\section{Electron coherence after an entangling gate is undone}

\subsection{Model and conventions}

Take a model of an NV electron spin $A$ and one neighbouring $^{13}$C nuclear spin $B$. Two electron levels, $|0\rangle$ and $|1\rangle$, are kept, and the nucleus is treated as a spin one-half with basis $|{\uparrow}\rangle,|{\downarrow}\rangle$. Tensor factors are written in the order $A\otimes B$, and inner products are linear in the right-hand vector. The Pauli matrix $\sigma_z$ acts on the nucleus. In the rotating frame used here, the Hamiltonian during the gate is
\begin{equation}
H = h\nu\,|1\rangle\langle 1|\otimes\tfrac12\sigma_z ,
\label{eq:H}
\end{equation}
where $\nu$ is a coupling frequency, not an angular frequency. The pair is closed: no other spin and no noise acts on it.

The gate lasts a time $t$. With $\phi=\pi\nu t$, its evolution operator is
\begin{equation}
U = |0\rangle\langle 0|\otimes \mathbb 1 + |1\rangle\langle 1|\otimes V,
\qquad V=e^{-i\phi\sigma_z}.
\label{eq:U}
\end{equation}
The pair starts in the product state $(a|0\rangle+b|1\rangle)\otimes|n\rangle$, with $|a|^2+|b|^2=1$ and
\begin{equation}
|n\rangle=\cos\tfrac{\theta}{2}\,|{\uparrow}\rangle+\sin\tfrac{\theta}{2}\,|{\downarrow}\rangle .
\end{equation}
After the gate the joint state is
\begin{equation}
|\Psi\rangle=a|0\rangle|e_0\rangle+b|1\rangle|e_1\rangle,
\qquad |e_0\rangle=|n\rangle,\quad |e_1\rangle=V|n\rangle .
\label{eq:psi}
\end{equation}
The overlap of the two nuclear states follows from $V^\dagger=\cos\phi\,\mathbb 1+i\sin\phi\,\sigma_z$ and $\langle n|\sigma_z|n\rangle=\cos\theta$:
\begin{equation}
s\equiv\langle e_1|e_0\rangle=\cos\phi+i\cos\theta\sin\phi,
\qquad |s|^2=1-\sin^2\theta\,\sin^2\phi .
\label{eq:s}
\end{equation}

Next, the gate is undone: the sign of $H$ is reversed for the same time $t$, which applies $U^\dagger$. The task is to find the final electron coherence $c=\langle0|\rho_A'|1\rangle$, where a prime marks a state after $U^\dagger$. It sets the probability of finding the electron in $|+\rangle=(|0\rangle+|1\rangle)/\sqrt2$:
\begin{equation}
p_+=\langle+|\rho_A'|+\rangle=\tfrac12+\mathrm{Re}\,c .
\label{eq:pplus}
\end{equation}

For numbers, use an assumed coupling $\nu=0.2$ MHz, a gate time $t=1500$ ns, a nuclear tilt $\theta=1.1$ rad and an initial population $|a|^2=0.6$, with $a$ and $b$ real and positive. Then $\phi=0.942$ rad and $|s|^2=0.480$. The numbers below belong to this model.

\subsection{Attempt: WRONG, do not use its result}

The attempt begins by finding the state of each spin after the gate. Tracing $|\Psi\rangle\langle\Psi|$ over the other spin gives
\begin{align}
\rho_A&=|a|^2|0\rangle\langle0|+|b|^2|1\rangle\langle1|
+ab^*s\,|0\rangle\langle1|+a^*b\,s^*|1\rangle\langle0|,
\label{eq:rhoA}\\
\rho_B&=|a|^2|e_0\rangle\langle e_0|+|b|^2|e_1\rangle\langle e_1| .
\label{eq:rhoB}
\end{align}
The attempt then argues that, with both spins described, the pair is described too:
\begin{equation}
\rho_{AB}\overset{\text{wrong}}{=}\rho_A\otimes\rho_B .
\label{eq:slip}
\end{equation}
Now $U^\dagger$ is applied. Equation \eqref{eq:U} gives $\langle0|U^\dagger=\langle0|\otimes\mathbb 1$ and $U|1\rangle=|1\rangle\otimes V$, so the coherence becomes
\begin{equation}
c_{\text{wrong}}=\langle0|\rho_A|1\rangle\,\mathrm{Tr}(\rho_BV).
\end{equation}
Both nuclear states in $\rho_B$ give the same expectation value of $V$, because $\langle e_1|V|e_1\rangle=\langle n|V^\dagger VV|n\rangle=\langle n|V|n\rangle$. That value is $\langle e_0|e_1\rangle=s^*$. Hence
\begin{equation}
c_{\text{wrong}}=ab^*s\,s^*=ab^*|s|^2 .
\label{eq:cwrong}
\end{equation}
For the model parameters this is $c_{\text{wrong}}=0.235$, and \eqref{eq:pplus} gives $p_+=0.735$. The attempt concludes that undoing the gate leaves the electron with less coherence than it had at the start. Both the value and the conclusion are wrong.

\subsection{The symptom}

The full sequence is $U^\dagger U=\mathbb 1$. It must return the initial product state, whose electron coherence is $ab^*$. Equation \eqref{eq:cwrong} instead contains the factor $|s|^2$. For the model parameters, the required coherence is $0.490$, while the attempt gives $0.235$.

A second check finds the trouble before $U^\dagger$ is applied. The pair starts in a pure state and evolves unitarily, so $\mathrm{Tr}\,\rho_{AB}^2=1$ throughout. From \eqref{eq:rhoA}, the electron purity is
\begin{align}
P=\mathrm{Tr}\,\rho_A^2
&=|a|^4+|b|^4+2|a|^2|b|^2|s|^2\nonumber\\
&=1-2|a|^2|b|^2\left(1-|s|^2\right),
\label{eq:P}
\end{align}
where the second line uses $(|a|^2+|b|^2)^2=1$. Squaring \eqref{eq:rhoB} gives the same value for the nucleus. The purity of a tensor product is the product of the purities, so the state assumed in \eqref{eq:slip} has purity $P^2$. Here $P=0.750$ and $P^2=0.563$, in conflict with the required value 1.

\subsection{The faulty line}

The faulty line is \eqref{eq:slip}. The marginals \eqref{eq:rhoA} and \eqref{eq:rhoB} are correct, but they do not determine the joint state. Define the difference
\begin{equation}
\chi=\rho_{AB}-\rho_A\otimes\rho_B .
\label{eq:chi}
\end{equation}
Since $\mathrm{Tr}\,\rho_A=\mathrm{Tr}\,\rho_B=1$, its partial traces are
\begin{equation}
\mathrm{Tr}_B\chi=\rho_A-\rho_A=0,\qquad
\mathrm{Tr}_A\chi=\rho_B-\rho_B=0 .
\end{equation}
The true state and the product therefore give the same expectation values for all operators $X\otimes\mathbb 1$ and $\mathbb 1\otimes Y$. No measurement on one spin alone can separate them.

A joint measurement can. Let $Z=|0\rangle\langle0|-|1\rangle\langle1|$ act on the electron, let $Y$ be a nuclear observable, and write $y_j=\langle e_j|Y|e_j\rangle$. In the true state,
\begin{equation}
\langle Z\otimes Y\rangle=|a|^2y_0-|b|^2y_1 .
\end{equation}
The product state gives $(|a|^2-|b|^2)(|a|^2y_0+|b|^2y_1)$. Subtracting it leaves the covariance
\begin{equation}
\mathrm{Tr}(\chi\,Z\otimes Y)=2|a|^2|b|^2(y_0-y_1).
\end{equation}
For the nuclear Pauli matrix $Y=\sigma_x$, the states in \eqref{eq:psi} give $y_0=\sin\theta$ and $y_1=\sin\theta\cos2\phi$. The covariance is then
\begin{equation}
\mathrm{Tr}(\chi\,Z\otimes\sigma_x)=4|a|^2|b|^2\sin\theta\,\sin^2\phi ,
\label{eq:cov}
\end{equation}
which equals $0.560$ for the model parameters. Equation \eqref{eq:slip} sets it to zero.

Could a cleverer rule rebuild the joint state from the marginals? A family of states shows that none can do so in general. Choose $\theta=\phi=\pi/2$, so that $s=0$, and consider
\begin{equation}
|\Psi_\kappa\rangle=a|0\rangle|e_0\rangle+e^{i\kappa}b|1\rangle|e_1\rangle ,
\qquad \kappa\ \text{real}.
\label{eq:family}
\end{equation}
With $s=0$, the phase $\kappa$ drops out of both marginals. Yet $U^\dagger$ turns this state into $(a|0\rangle+e^{i\kappa}b|1\rangle)\otimes|n\rangle$, whose coherence is $ab^*e^{-i\kappa}$. If $ab\neq0$, identical marginals thus lead to different final coherences. The missing information is in the joint state.

\subsection{Mended derivation}

\paragraph{Step 1: what the reduced state means.}
For finite-dimensional spins and an orthonormal basis $|k\rangle$ of $B$, define
\begin{equation}
\rho_A=\mathrm{Tr}_B\rho_{AB}
=\sum_k(\mathbb 1\otimes\langle k|)\,\rho_{AB}\,(\mathbb 1\otimes|k\rangle).
\label{eq:pt}
\end{equation}
Because $(X\otimes\mathbb 1)(\mathbb 1\otimes|k\rangle)=(\mathbb 1\otimes|k\rangle)X$, taking the full trace in a product basis gives
\begin{equation}
\mathrm{Tr}(\rho_AX)=\mathrm{Tr}\left[\rho_{AB}(X\otimes\mathbb 1)\right]
\quad\text{for every operator }X\text{ on }A .
\label{eq:def}
\end{equation}
This property fixes $\rho_A$. Suppose that $\tilde\rho_A$ has it too, and set $D=\rho_A-\tilde\rho_A$. Then $\mathrm{Tr}(DX)=0$ for every $X$. Choosing $X=D^\dagger$ gives
\begin{equation}
0=\mathrm{Tr}(DD^\dagger)=\sum_{ij}|D_{ij}|^2 ,
\end{equation}
so $D=0$. The reduced state is unique, and \eqref{eq:pt} does not depend on the chosen basis of $B$.

Note what has been proved. Given $\rho_{AB}$, there is one $\rho_A$. The converse, from $\rho_A$ and $\rho_B$ to one $\rho_{AB}$, does not follow, and \eqref{eq:family} disproves it.

\paragraph{Step 2: which operations leave the reduced state alone.}
Let a unitary $W$ act on $B$ alone. Cyclicity of the trace gives
\begin{align}
&\mathrm{Tr}\left[(\mathbb 1\otimes W)\rho_{AB}(\mathbb 1\otimes W^\dagger)(X\otimes\mathbb 1)\right]\nonumber\\
&\qquad=\mathrm{Tr}\left[\rho_{AB}(X\otimes W^\dagger W)\right]
=\mathrm{Tr}(\rho_AX).
\end{align}
By uniqueness, $\rho_A$ is unchanged. A nuclear rotation that does not depend on the electron state therefore cannot restore the electron coherence.

The undoing gate is different. Its nuclear blocks are $\mathbb 1$ for $|0\rangle$ and $V^\dagger$ for $|1\rangle$. For $V\neq\mathbb 1$ these blocks differ, so $U^\dagger$ does not have the form $\mathbb 1\otimes W$, and the invariance does not apply to it.

\paragraph{Step 3: coherence while the spins are entangled.}
The block of the joint state between $|0\rangle$ and $|1\rangle$ is a nuclear operator:
\begin{equation}
\langle0|\rho_{AB}|1\rangle=ab^*|e_0\rangle\langle e_1| .
\label{eq:block}
\end{equation}
Its trace is the electron coherence after the gate:
\begin{equation}
\langle0|\rho_A|1\rangle=ab^*\langle e_1|e_0\rangle=ab^*s .
\label{eq:coh}
\end{equation}
The populations $|a|^2$ and $|b|^2$ do not change, while the magnitude of the coherence is multiplied by $|s|$. For the model parameters it falls from $0.490$ to $0.339$. By \eqref{eq:P}, the purity falls as well when $ab\neq0$ and $|s|<1$. The loss arises although the joint state is pure: it comes from tracing over nuclear states that differ between the two electron branches.

\paragraph{Step 4: undo the gate on the joint state.}
Apply $U^\dagger$ first and trace over the nucleus afterwards. With the block \eqref{eq:block},
\begin{align}
c&=\mathrm{Tr}_B\,\langle0|U^\dagger\rho_{AB}U|1\rangle
=\mathrm{Tr}_B\left(ab^*|e_0\rangle\langle e_1|V\right)\nonumber\\
&=ab^*\langle e_1|V|e_0\rangle
=ab^*\langle n|V^\dagger V|n\rangle=ab^* .
\label{eq:ctrue}
\end{align}
The initial coherence returns in full, as $U^\dagger U=\mathbb 1$ requires. For the model parameters $c=0.490$ and $p_+=0.990$.

Comparing this step with the attempt shows how the slip acts. Equation \eqref{eq:slip} replaces the block $ab^*|e_0\rangle\langle e_1|$ by $ab^*s\,\rho_B$. Both operators have trace $ab^*s$, so they agree on the coherence before $U^\dagger$. Multiplied by $V$, they have the traces $ab^*$ and $ab^*|s|^2$.

\subsection{Size of the error}

Subtracting \eqref{eq:cwrong} from \eqref{eq:ctrue} and using \eqref{eq:s} gives
\begin{equation}
c-c_{\text{wrong}}=ab^*\left(1-|s|^2\right)=ab^*\sin^2\theta\,\sin^2\phi .
\label{eq:err}
\end{equation}
The results for the NV--$^{13}$C model are:

\begin{center}
\begin{tabular}{lccc}
Quantity & Correct & Wrong & Difference\\
\hline
Final coherence $c$ & 0.490 & 0.235 & 0.255\\
Probability $p_+$ & 0.990 & 0.735 & 0.255\\
Joint purity & 1 & 0.563 & 0.437\\
\end{tabular}
\end{center}

The attempt loses a fraction $1-|s|^2$ of the final coherence, here 52.0 per cent. For $ab\neq0$, equations \eqref{eq:P} and \eqref{eq:err} connect the error to the purity of the electron:
\begin{equation}
|c-c_{\text{wrong}}|=\frac{1-P}{2|a||b|} .
\end{equation}
A reduced purity below 1 thus warns you that the product replacement will give a wrong coherence in this sequence.

How does the error depend on the gate time? The plot shows the correct and wrong final coherences, together with the magnitude of the coherence before the gate is undone, for $\nu=0.2$ MHz, $\theta=1.1$ rad and $|a|^2=0.6$. The correct result stays at its initial value for every $t$, while the wrong one dips below even the coherence of the entangled state, is furthest off at $t=2500$ ns, and agrees again at $t=5000$ ns, where the spins are no longer entangled.

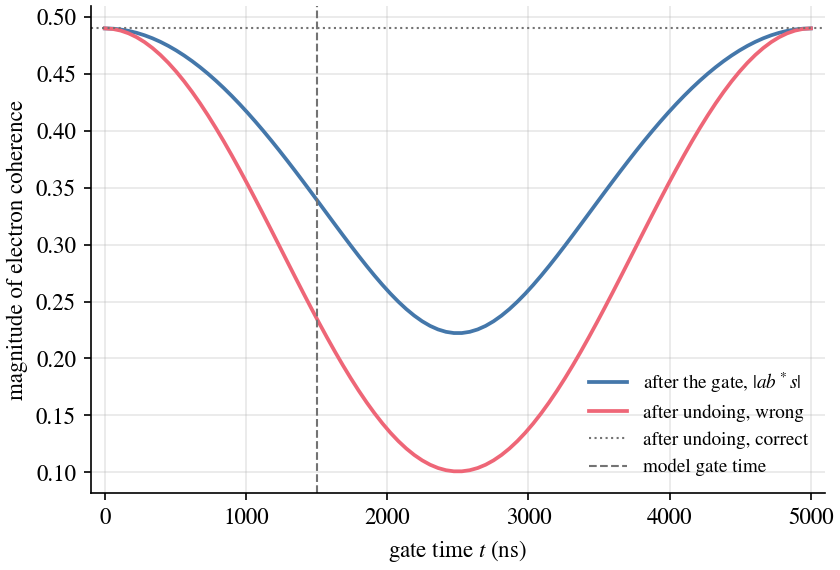

The distance between the two joint states can also be written in terms of $P$. By the Schmidt decomposition, $\rho_A$ and $\rho_B$ share the eigenvalues $\lambda_1$ and $\lambda_2$, with $\lambda_1+\lambda_2=1$ and $P=1-2\lambda_1\lambda_2$. In the Schmidt basis, the overlap of the true state with the product is
\begin{equation}
F=\langle\Psi|\rho_A\otimes\rho_B|\Psi\rangle
=\lambda_1^3+\lambda_2^3=1-3\lambda_1\lambda_2=\frac{3P-1}{2} .
\label{eq:F}
\end{equation}
Expanding the square of \eqref{eq:chi} then gives
\begin{equation}
\mathrm{Tr}\,\chi^2=1-2F+P^2=(1-P)(2-P).
\label{eq:hs}
\end{equation}
For the model parameters $F=0.626$ and $\mathrm{Tr}\,\chi^2=0.312$.

Since $P\le1$, equation \eqref{eq:hs} vanishes if and only if $P=1$. For the pure joint state \eqref{eq:psi}, replacing $\rho_{AB}$ by $\rho_A\otimes\rho_B$ is therefore allowed precisely when $ab=0$ or $|s|=1$, that is, when the spins are not entangled. In every other case, keep $\rho_{AB}$ through all joint gates and take the partial trace at the end.